Dear colleague,

The Pauli principle fixes how many nuclear spin states accompany each rotational level of a tetrahedral molecule XY$_4$. For four nuclei of spin $1/2$, as in your CF$_4$, I shall show that the levels fall into three species $A$, $E$ and $F$, with total nuclear spin $I=2$, $0$ and $1$ and with weights $5:2:3$, and that the abundances of the species tend to $5:2:9$ at high temperature.

## 1. Premises

The results hold under five premises.

1. The molecule is a rigid regular tetrahedron. A spinless nucleus X sits at the centre, and four identical nuclei Y, of mass $m$ and spin $s$, sit at a distance $r$ from it. The tetrahedron does not tunnel into its mirror image.
2. The electronic and vibrational state is nondegenerate and totally symmetric, with no electron spin. Its factor in the wave function is then unchanged by the operations below, and I leave it out.
3. There is no external field, and the Hamiltonian does not contain the nuclear spins.
4. Exchanging the positions and spins of two Y nuclei multiplies the wave function by $(-1)^{2s}$.
5. For thermal averages, the molecules form an ideal gas that obeys Boltzmann statistics.

In axes fixed to the molecule I place the Y nuclei at

$$\mathbf a_1=\tfrac{r}{\sqrt3}(1,1,1),\quad \mathbf a_2=\tfrac{r}{\sqrt3}(1,-1,-1),\quad \mathbf a_3=\tfrac{r}{\sqrt3}(-1,1,-1),\quad \mathbf a_4=\tfrac{r}{\sqrt3}(-1,-1,1). \tag{1}$$

An orientation is a proper rotation $Q$, which puts nucleus $k$ at $\mathbf R_k=Q\mathbf a_k$ relative to the centre. The wave function is $\Psi(Q;\mu_1,\dots,\mu_4)$, where $\mu_k$ is the spin projection of nucleus $k$ on a laboratory axis. Each $\mu_k$ takes $d=2s+1$ values.

## 2. From permutations to rotations

Twelve rotations carry the set (1) into itself. They form the group $\mathsf T$, which I print upright to distinguish it from the temperature $T$. Besides the identity, there are four rotations by $2\pi/3$ and four by $-2\pi/3$ about the bonds; each leaves one corner in place and permutes the other three cyclically. There are also three rotations by $\pi$ about the coordinate axes; each exchanges the corners in two pairs. These are all twelve even permutations of four objects.

Let the rotation $g$ produce the permutation $\sigma$, so that $g\mathbf a_k=\mathbf a_{\sigma(k)}$. Then $\mathbf R_{\sigma(k)}=Qg\,\mathbf a_k$: permuting the positions amounts to replacing $Q$ by $Qg$. The permutation of positions and spins together is the operator

$$(U_g\Psi)(Q;\mu_1,\dots,\mu_4)=\Psi(Qg;\mu_{\sigma(1)},\dots,\mu_{\sigma(4)}). \tag{2}$$

An even permutation consists of an even number of exchanges, so premise 4 requires, for fermions and bosons alike,

$$U_g\Psi=\Psi\qquad\text{for all } g \text{ in } \mathsf T. \tag{3}$$

To deal with the odd permutations, form the $4\times4$ determinant whose $k$th row is $(1,\mathbf R_k)$. It is nonzero because the four nuclei are not coplanar. A rotation leaves it unchanged, whereas an odd permutation of the nuclei reverses its sign. The configurations of the labelled molecule therefore form two mirror-image sets, one for each sign, and by premise 1 no motion connects them. The orientations $Q$ describe the first set.

An odd permutation carries the first set into the second, so premise 4 prescribes the wave function on the second set from its values on the first. Two odd permutations differ by an even one, and so, when (3) holds, they give the same prescription. The odd permutations thus add neither states nor conditions. Counting the physical states means counting the solutions of (3).

## 3. The symmetry species

The identity and the three rotations by $\pi$ form a normal subgroup of $\mathsf T$, whose quotient group is cyclic of order three. This gives three one-dimensional representations, $A$, $E_+$ and $E_-$, in which a threefold rotation is represented by a cube root of unity. The rotation matrices themselves give a three-dimensional representation $F$, with trace $1+2\cos\phi$ for a rotation by $\phi$. With $\omega=e^{2\pi i/3}$, the characters are:

| Species | identity | 4 rotations by $2\pi/3$ | 4 rotations by $-2\pi/3$ | 3 rotations by $\pi$ |
|---|---|---|---|---|
| $A$ | 1 | 1 | 1 | 1 |
| $E_+$ | 1 | $\omega$ | $\omega^2$ | 1 |
| $E_-$ | 1 | $\omega^2$ | $\omega$ | 1 |
| $F$ | 3 | 0 | 0 | $-1$ |

The squared characters of $F$ sum to $9+3=12$, the order of the group, so $F$ is irreducible. The squared dimensions sum to $1+1+1+9=12$, so the list is complete.

By the orthogonality of characters, a representation with character $\chi$ contains the species $\Gamma$ a number of times equal to $\frac1{12}\sum_g\chi_\Gamma(g)^*\chi(g)$. The representations that I have to reduce have the same character on both threefold classes. Call it $\chi_3$, and write $\chi_0$ for the character of the identity and $\chi_2$ for that of the twofold rotations. Since $\omega+\omega^2=-1$,

$$n_A=\frac{\chi_0+8\chi_3+3\chi_2}{12},\qquad n_E=\frac{\chi_0-4\chi_3+3\chi_2}{12},\qquad n_F=\frac{\chi_0-\chi_2}{4}. \tag{4}$$

Here $E_+$ and $E_-$ each occur $n_E$ times. I write $E$ for the two-dimensional sum $E_++E_-$, so that $n_E$ counts pairs and $n_A+2n_E+3n_F=\chi_0$.

## 4. The spin functions

The $d^4$ products $|\mu_1\mu_2\mu_3\mu_4\rangle$ are a basis of the spin space. A permutation sends each product into a product, so its trace is the number of products that it leaves unchanged. A product is unchanged when the projections are equal within each cycle of the permutation, which leaves $d$ choices per cycle.

The identity has four cycles. A threefold rotation has two, of lengths three and one, and a twofold rotation has two, each of length two. Hence $\chi_0=d^4$ and $\chi_3=\chi_2=d^2$, and (4) gives

$$n_A=\frac{d^2(d^2+11)}{12},\qquad n_E=\frac{d^2(d^2-1)}{12},\qquad n_F=\frac{d^2(d^2-1)}{4}. \tag{5}$$

For $s=1/2$ the characters are $16$, $4$ and $4$, and the sixteen spin functions reduce to

$$\Gamma_{\rm spin}=5A+E+3F. \tag{6}$$

To find the total spin of each species, note that permutations commute with the total spin operator $\mathbf I$. I can therefore repeat the reduction at each value of $M_I=\sum_k\mu_k$.

For $M_I=2$ there is one product, which every permutation leaves unchanged. For $M_I=1$ there are four, each with one spin down. A threefold rotation preserves the one whose down spin lies on its axis, and a twofold rotation preserves none. For $M_I=0$ there are six, each with two spins down. A threefold rotation preserves none, and a twofold rotation preserves the two in which the down spins form one of its exchanged pairs. Equation (4) then yields:

| $M_I$ | $\chi_0$ | $\chi_3$ | $\chi_2$ | Species |
|---|---|---|---|---|
| 2 | 1 | 1 | 1 | $A$ |
| 1 | 4 | 1 | 0 | $A+F$ |
| 0 | 6 | 0 | 2 | $A+E+F$ |

A multiplet of spin $I$ has one member at each $M_I$ from $I$ down to $-I$, and the lowering operator preserves the species. What is new in each row therefore belongs to $I=M_I$. Thus **$A$ has $I=2$, $F$ has $I=1$, and $E$ has $I=0$**. There are one quintet, three triplets and two singlets, and the coefficients $5$, $1$ and $3$ in (6) are the values of $2I+1$.

## 5. The rotational functions

From (1), $\sum_k\mathbf a_k\mathbf a_k^{\rm t}=\frac43r^2\,\mathbf 1$, where t denotes the transpose. The inertia tensor $m\sum_k(r^2\mathbf 1-\mathbf a_k\mathbf a_k^{\rm t})$ is therefore a multiple of the unit matrix, with moment $\Theta=\frac83mr^2$. The molecule is a spherical top, with energies

$$\varepsilon_J=\frac{\hbar^2}{2\Theta}J(J+1)=hcB\,J(J+1),\qquad B=\frac{\hbar}{4\pi c\,\Theta}, \tag{7}$$

where $J=0,1,2,\dots$ and $B$ is a wavenumber. The eigenfunctions for a given $J$ are spanned by the $(2J+1)^2$ elements $D^J_{MK}(Q)$ of the Wigner rotation matrix. The index $M$ refers to the laboratory axis and $K$ to the molecular axis. Because these matrices represent the rotation group,

$$D^J_{MK}(Qg)=\sum_{K'}D^J_{MK'}(Q)\,D^J_{K'K}(g).$$

The operation (2) thus leaves $M$ alone and transforms the $2J+1$ functions of fixed $M$ by the matrix $D^J(g)$. For a rotation by $\phi$ about any axis, this matrix has the eigenvalues $e^{-iK\phi}$ with $K=-J,\dots,J$. Its trace is a geometric series:

$$\chi^{(J)}(\phi)=\sum_{K=-J}^{J}e^{-iK\phi}=\frac{e^{i(J+1/2)\phi}-e^{-i(J+1/2)\phi}}{e^{i\phi/2}-e^{-i\phi/2}}=\frac{\sin[(J+\frac12)\phi]}{\sin(\phi/2)}. \tag{8}$$

At $\phi=0$ it equals $2J+1$, and at $\phi=\pi$ it equals $(-1)^J$. At $\phi=\pm2\pi/3$ it takes a value $c_J$ which is $1$, $0$ or $-1$ when $J$ leaves the remainder $0$, $1$ or $2$ on division by three. By (4), the numbers of times that $A$, $E$ and $F$ occur at fixed $J$ and $M$ are

$$a_J=\frac{2J+1+8c_J+3(-1)^J}{12},\quad e_J=\frac{2J+1-4c_J+3(-1)^J}{12},\quad f_J=\frac{2J+1-(-1)^J}{4}. \tag{9}$$

I call each such occurrence a *level*. In the rigid top all levels of one $J$ have the energy (7). Suppose that you add a spin-free perturbation, acting within one $J$, that is invariant under rotations in space, under $\mathsf T$ and under time reversal. The first invariance makes the energies independent of $M$. The second, by Schur's lemma, keeps the three functions of an $F$ level degenerate. The third keeps $E_+$ and $E_-$ degenerate, because complex conjugation turns one into the other. Such a perturbation can separate levels from one another, but it cannot split a level.

## 6. The level weights

Condition (3) selects the invariant combinations of products of rotational and spin functions. The character of a product is the product of the characters. A rotational species $\Gamma$ and a spin species $\Gamma'$ therefore give

$$\frac1{12}\sum_g\chi_\Gamma(g)\,\chi_{\Gamma'}(g)$$

invariants. By orthogonality this number is one if $\Gamma'$ is the complex conjugate of $\Gamma$, and zero otherwise. Define the weight $w_\Gamma$ as the number of allowed states in one level at fixed $M$. There are three cases.

- An $A$ level combines with each of the $n_A$ spin functions of species $A$.
- In an $E$ level, the rotational function $E_+$ combines with each of the $n_E$ spin functions $E_-$, and the rotational function $E_-$ with each of the $n_E$ spin functions $E_+$. That makes $2n_E$ states.
- An $F$ level gives one state with each of the $n_F$ spin sets of species $F$. If the rotational functions $\psi_i$ and the spin functions $\xi_i$ both transform like the components of a vector, this state is the scalar product $(\psi_1\xi_1+\psi_2\xi_2+\psi_3\xi_3)/\sqrt3$. The other eight combinations of the nine products violate (3).

Hence

$$w_A=n_A,\qquad w_E=2n_E,\qquad w_F=n_F. \tag{10}$$

For $s=1/2$, equation (5) gives

$$\boxed{w_A:w_E:w_F=5:2:3.}$$

For $s=1$, the case of the deuterons in CD$_4$, it gives $\Gamma_{\rm spin}=15A+6E+18F$ and the weights $15:12:18$.

From here on I take $s=1/2$. The total weight of a given $J$ at fixed $M$ follows from (9) and (10):

$$W_J=5a_J+2e_J+3f_J=\frac{4(2J+1)+8c_J+3(-1)^J}{3}. \tag{11}$$

| $J$ | Levels | $W_J$ |
|---|---|---|
| 0 | $A$ | 5 |
| 1 | $F$ | 3 |
| 2 | $E+F$ | 5 |
| 3 | $A+2F$ | 11 |
| 4 | $A+E+2F$ | 13 |
| 5 | $E+3F$ | 11 |
| 6 | $2A+E+3F$ | 21 |

You can extend this table by a simple rule. Raising $J$ by six leaves $c_J$ and $(-1)^J$ unchanged and raises $2J+1$ by twelve, so it adds $A+E+3F$ to the levels and $16$ to $W_J$. The full degeneracy, with all values of $M$ included, is $(2J+1)W_J$.

## 7. The abundances

Put $T_{\rm r}=hcB/k_{\rm B}$ and $x=T_{\rm r}/T$. With the energies (7), the partition function of species $A$ is

$$Z_A=w_A\sum_{J=0}^\infty(2J+1)\,a_J\,e^{-xJ(J+1)}, \tag{12}$$

and $Z_E$ and $Z_F$ follow on replacing $w_Aa_J$ by $w_Ee_J$ and $w_Ff_J$. In full thermal equilibrium the abundance of species $\Gamma$ is $p_\Gamma=Z_\Gamma/Z$, with $Z=Z_A+Z_E+Z_F$.

The multiplicities (9) are linear in the characters, so all three sums can be expressed through one function,

$$S(\phi)=\sum_{J=0}^\infty(2J+1)\,\chi^{(J)}(\phi)\,e^{-xJ(J+1)}.$$

With $S_0=S(0)$, $\rho_3=S(2\pi/3)/S_0$ and $\rho_2=S(\pi)/S_0$,

$$Z_A=\tfrac{5}{12}S_0(1+8\rho_3+3\rho_2),\quad Z_E=\tfrac{2}{12}S_0(1-4\rho_3+3\rho_2),\quad Z_F=\tfrac{9}{12}S_0(1-\rho_2). \tag{13}$$

Their sum is $Z=S_0\Delta/12$, where $\Delta=16+32\rho_3+12\rho_2$. Therefore

$$p_A=\frac{5(1+8\rho_3+3\rho_2)}{\Delta},\qquad p_E=\frac{2(1-4\rho_3+3\rho_2)}{\Delta},\qquad p_F=\frac{9(1-\rho_2)}{\Delta}. \tag{14}$$

It remains to find $\rho_3$ and $\rho_2$ at small $x$. Set $u=J+\frac12$, so that $J(J+1)=u^2-\frac14$. By (8) the summand of $S$ is even in $u$, and its factor $2u$ can be replaced by $u$ if the sum runs over both signs:

$$S(\phi)=\frac{e^{x/4}}{\sin(\phi/2)}\sum_{u=\pm1/2,\,\pm3/2,\dots}u\sin(u\phi)\,e^{-xu^2}.$$

For a smooth, even, rapidly decreasing function $y(u)$, Poisson's summation formula equates the sum over these values of $u$ to $\sum_n(-1)^n\int y(u)\cos(2\pi nu)\,du$. Here $n$ runs over all integers and the integral over the real line. The product $\sin(u\phi)\cos(2\pi nu)$ is half the sum of two sines with arguments $(\phi\pm2\pi n)u$, and the two halves contribute equally after summation over $n$. The integral needed comes from differentiating $\int\cos(qu)e^{-xu^2}du=\sqrt{\pi/x}\,e^{-q^2/4x}$ with respect to $q$:

$$\int_{-\infty}^{\infty}u\sin(qu)\,e^{-xu^2}du=\frac{\sqrt\pi\,q}{2x^{3/2}}\,e^{-q^2/4x}.$$

The result is

$$S(\phi)=\frac{\sqrt\pi\,e^{x/4}}{2x^{3/2}\sin(\phi/2)}\sum_{n=-\infty}^{\infty}(-1)^n(\phi+2\pi n)\,e^{-(\phi+2\pi n)^2/4x}. \tag{15}$$

At $\phi=0$ both the sum and the sine vanish, and l'Hôpital's rule gives

$$S_0=\frac{\sqrt\pi\,e^{x/4}}{x^{3/2}}\sum_{n=-\infty}^{\infty}(-1)^n\left(1-\frac{2\pi^2n^2}{x}\right)e^{-\pi^2n^2/x}. \tag{16}$$

As $x\to0$, the terms with the smallest $|\phi+2\pi n|$ dominate. For $\phi=0$ and $\phi=2\pi/3$ this is the term $n=0$. For $\phi=\pi$ the terms $n=0$ and $n=-1$ contribute equally. The leading behaviour is thus

$$\rho_3\simeq\frac{2\pi}{3\sqrt3}\,e^{-\pi^2/9x},\qquad \rho_2\simeq\pi\,e^{-\pi^2/4x}. \tag{17}$$

Both vanish in the limit, and (14) becomes

$$\boxed{p_A:p_E:p_F\to5:2:9\qquad(T/T_{\rm r}\to\infty).}$$

The abundances differ from the weights because, by (9), $F$ levels occur three times as often as $A$ or $E$ levels at large $J$. In the same limit $Z/S_0\to16/12$. The partition function is then that of the unrestricted rotor, multiplied by the sixteen spin states and divided by the symmetry number twelve.

Expanding (14), and dropping terms of order $\rho_3^2$ and $\rho_2$, which by (17) vanish faster than $\rho_3$, gives the approach to the limit:

$$p_A\simeq\tfrac5{16}(1+6\rho_3),\qquad p_E\simeq\tfrac2{16}(1-6\rho_3),\qquad p_F\simeq\tfrac9{16}(1-2\rho_3). \tag{18}$$

To this order, $p_A$ exceeds its limit by a small fraction $\delta$ when $6\rho_3=\delta$, that is, at the temperature

$$T_\delta=\frac{9T_{\rm r}}{\pi^2}\ln\frac{4\pi}{\sqrt3\,\delta}. \tag{19}$$

By premise 3, $\mathbf I^2$ commutes with the Hamiltonian, so an isolated molecule keeps its species. Suppose further that you cool the gas by a process that neither acts on the nuclear spins nor exchanges nuclei between molecules, but brings each species to a Boltzmann distribution at $T$. The abundances then stay frozen at their initial values $p_\Gamma^0$, and the fraction of all molecules in one level of species $\Gamma$ is

$$N_{J\Gamma}=p^0_\Gamma\,\frac{w_\Gamma(2J+1)\,e^{-xJ(J+1)}}{Z_\Gamma}. \tag{20}$$

Full equilibrium is recovered by putting $Z_\Gamma/Z$ in place of $p^0_\Gamma$. In that case, levels of the same $J$ are populated in the ratio of their weights.

## 8. A numerical illustration: CF$_4$

I take as given a spinless carbon nucleus and four $^{19}$F nuclei of spin $1/2$, each with mass 19 amu. For the bond length I assume the round model value 1.3 Å, so the numbers below belong to this rigid model. The moment of inertia is 85.6 amu Å$^2$. Equation (7) gives $B=$ 0.197 cm$^{-1}$, and $T_{\rm r}=$ 0.283 K. The sums (12) give these equilibrium abundances:

| $T$ (K) | $x$ | $p_A$ ($I=2$) | $p_E$ ($I=0$) | $p_F$ ($I=1$) |
|---|---|---|---|---|
| 0.5 | 0.567 | 0.5713 | 0.0379 | 0.3908 |
| 1 | 0.283 | 0.3578 | 0.1072 | 0.5351 |
| 2 | 0.142 | 0.3135 | 0.1246 | 0.5619 |
| 300 | 9.44 × 10⁻⁴ | 0.3125 | 0.1250 | 0.5625 |

The last row equals $5/16$, $2/16$ and $9/16$ to the digits shown. For $\delta=$ 0.01, equation (19) gives $T_\delta=$ 1.701 K, while solving $p_A=\frac5{16}(1+\delta)$ with the sums (12) gives 1.701 K.

How cold must the gas be before its equilibrium abundances depart from $5:2:9$? The figure shows them against temperature, from the sums (12) with $T_{\rm r}=$ 0.283 K: above the line at $T_\delta$, drawn for $\delta=$ 0.01, all three curves lie close to their limits $5/16$, $2/16$ and $9/16$. Below it $p_A$ rises towards one as the molecules gather in $J=0$, and $E$ dies out before $F$ because its lowest level has $J=2$, whereas that of $F$ has $J=1$.

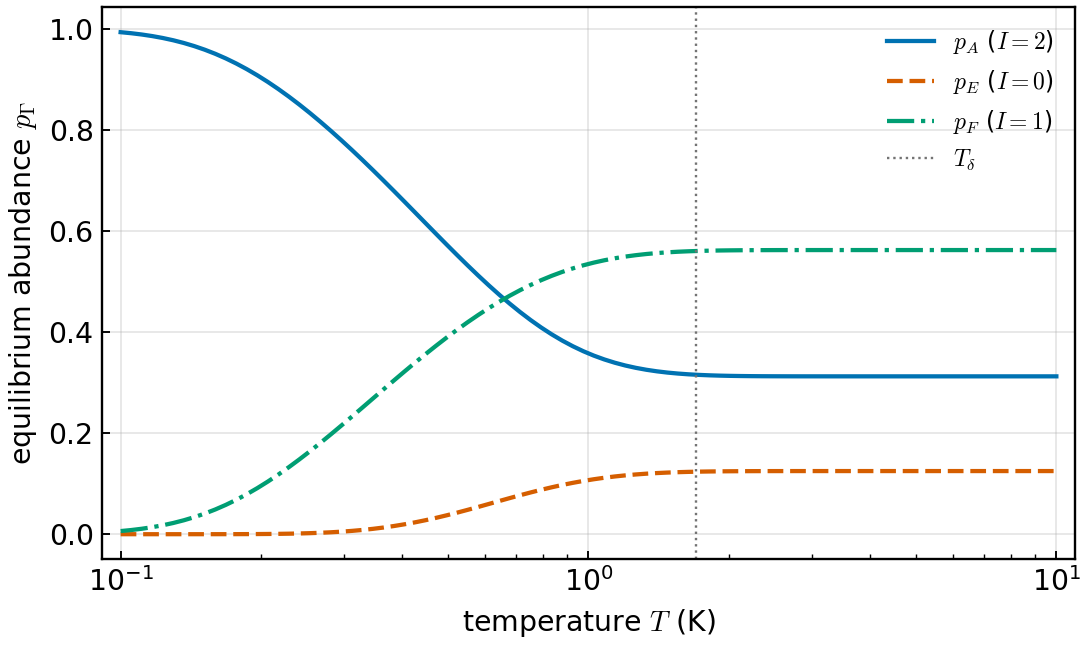

Now cool the model gas from 300 K to 0.5 K. If the species reach equilibrium with one another, the level $J=0$ holds a fraction 0.567 of the molecules, and the $E$ and $F$ levels of $J=2$ are populated in the ratio $2/3$ of their weights. If the abundances stay frozen at $5:2:9$, equation (20) gives a fraction 0.310 in $J=0$, and for $J=2$

$$\frac{N_{2E}}{N_{2F}}=\frac29\cdot\frac23\cdot\frac{Z_F}{Z_E},$$

which equals 1.53. At this temperature, the populations of $J=2$ therefore let you tell the two cases apart: the $F$ level is the more populated in equilibrium, and the $E$ level is the more populated when the spin species are frozen.